## Residual baseband noise of a chopper amplifier

A CMOS instrumentation amplifier reads a thermocouple. The input is multiplied by a square wave $m(t)=\pm1$ of frequency $f_c$ that spends half of each period at each value, amplified by $A$, and multiplied by $m(t)$ again. Since $m^2=1$, a wideband amplifier returns the signal with gain $A$. The amplifier noise $v(t)$, referred to the amplifier input, meets the second multiplication alone and becomes $u=mv$.

All spectral densities are two-sided and averaged over a chopping period. The noise $v$ is stationary, with

$$S_v(f)=S_0\left(1+\frac{f_k}{|f|}\right),\qquad f_0<|f|<B,$$

zero density above $B$ and finite density below a cutoff $f_0\ll f_c$. The switches are ideal, and $B/f_c$ is a large integer. The density $S_u$ near dc is sought.

### Wrong attempt

**This attempt is wrong.** It starts from the Fourier series of $m$, whose odd harmonics have $|c_n|^2=4/(\pi^2n^2)$. Summing the shifted noise over these harmonics gives

$$S_0\left[1+\frac{7\zeta(3)}{\pi^2}\frac{f_k}{f_c}\right].$$

It then argues that the amplifier is wideband, so white noise must also fold, as in auto-zeroing. Sampling at $f_c$ brings $2B/f_c$ images to a frequency just above dc, each of density $S_0$. One is unshifted, and the others add

$$S_{\text{fold}}=S_0\left(\frac{2B}{f_c}-1\right).$$

The attempt concludes

$$S_{\text{wrong}}(0)=S_0\left[\frac{2B}{f_c}+\frac{7\zeta(3)}{\pi^2}\frac{f_k}{f_c}\right].$$

### The symptom

Set $f_k=0$ and let $B\to\infty$. The noise $v$ is then white, with autocorrelation $S_0\,\delta(\tau)$. The autocorrelation of $u$ is

$$m(t)\,m(t+\tau)\,S_0\,\delta(\tau)=m(t)^2S_0\,\delta(\tau)=S_0\,\delta(\tau),$$

so its density is $S_0$. The wrong formula instead gives $2BS_0/f_c$, which grows without bound.

### The faulty line

The fault is the addition of $S_{\text{fold}}$. That term belongs to a circuit that samples $v$ and holds the sample, so that every image enters with weight one. The chopper multiplies $v$ continuously and holds nothing. Its images carry the weights $|c_n|^2$, and their white noise is already contained in the first term of the harmonic sum.

### Mended derivation

Take $m=1$ in the first half of each period and $m=-1$ in the second. Its Fourier coefficients are

$$c_n=\frac{1-(-1)^n}{i\pi n}\quad(n\ne0),\qquad c_0=0.$$

Averaging $m(t)m(t+\tau)$ over a period gives $\sum_n|c_n|^2e^{2\pi i nf_c\tau}$. This multiplies the autocorrelation of $v$, so

$$S_u(f)=\sum_{n\ \text{odd}}\frac{4}{\pi^2n^2}\,S_v(f-nf_c).$$

At $f=0$ the terms $n$ and $-n$ are equal. For $B/f_c\to\infty$,

$$S_u(0)=\frac{8S_0}{\pi^2}\left[\sum_{n=1,3,\dots}\frac1{n^2}+\frac{f_k}{f_c}\sum_{n=1,3,\dots}\frac1{n^3}\right].$$

The sums are $\pi^2/8$ and $7\zeta(3)/8$. Hence

$$\boxed{S_u(0)=S_0\left[1+\frac{7\zeta(3)}{\pi^2}\frac{f_k}{f_c}\right]}$$

with $7\zeta(3)/\pi^2=$ 0.853.

Away from dc, with $x=|f|/f_c<1-f_0/f_c$, pairing $n$ with $-n$ replaces $1/n^3$ by $1/[n(n^2-x^2)]$. For $n\ge1$ this exceeds $1/n^3$ by a factor of at most $1/(1-x^2)$.

### Size of the error

The corner is $f_k=$ 10 kHz and the chopping frequency is $f_c=$ 50 kHz. An ideal low-pass filter keeps $|f|<b=$ 10 Hz. The model amplifier has an assumed bandwidth $B=$ 1 MHz and an assumed white density $S_0=$ 200 nV²/Hz. The model thermocouple has an assumed sensitivity of 40 µV/K.

Within the filter band the flicker term rises above its dc value by a fraction of at most 4.0 × 10⁻⁸. Using the dc density throughout, the rms noise is $\sqrt{2bS(0)}$, and division by the sensitivity gives the temperature noise.

| Quantity | Wrong | Mended |
|---|---:|---:|
| $S(0)/S_0$ | 40.2 | 1.17 |
| Input-referred rms noise (nV) | 401 | 68.4 |
| Temperature noise (mK) | 10.0 | 1.71 |

The slip overstates the noise density by a factor of 34.3 and the rms noise by a factor of 5.86.

The mended column uses the wideband limit. Keeping only the odd harmonics with $n<B/f_c$ changes its density ratio from 1.17 to 1.15.

The plot below shows the noise density before and after chopping in the wideband limit, for $f_k=$ 10 kHz and $f_c=$ 50 kHz, with $f_0$ below the plotted range. Towards low frequency $S_v$ keeps rising while $S_u$ levels off just above $S_0$; the flicker noise reappears as the rise of $S_u$ towards $f_c$. The horizontal line marks the dc value of the wrong attempt for $B=$ 1 MHz, far above the level that $S_u$ approaches.

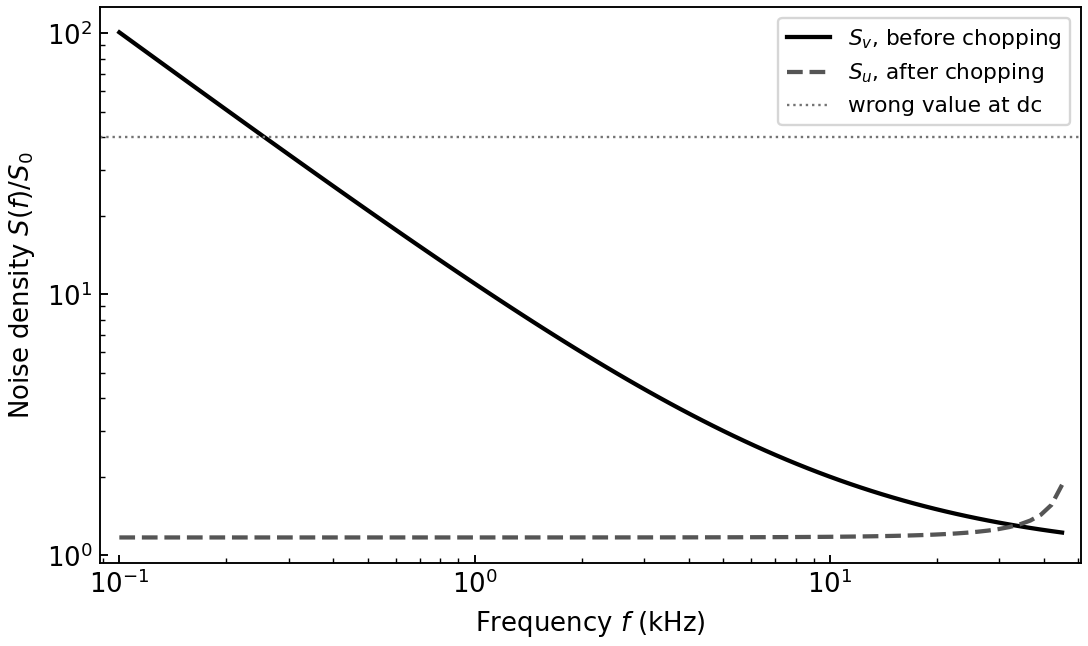

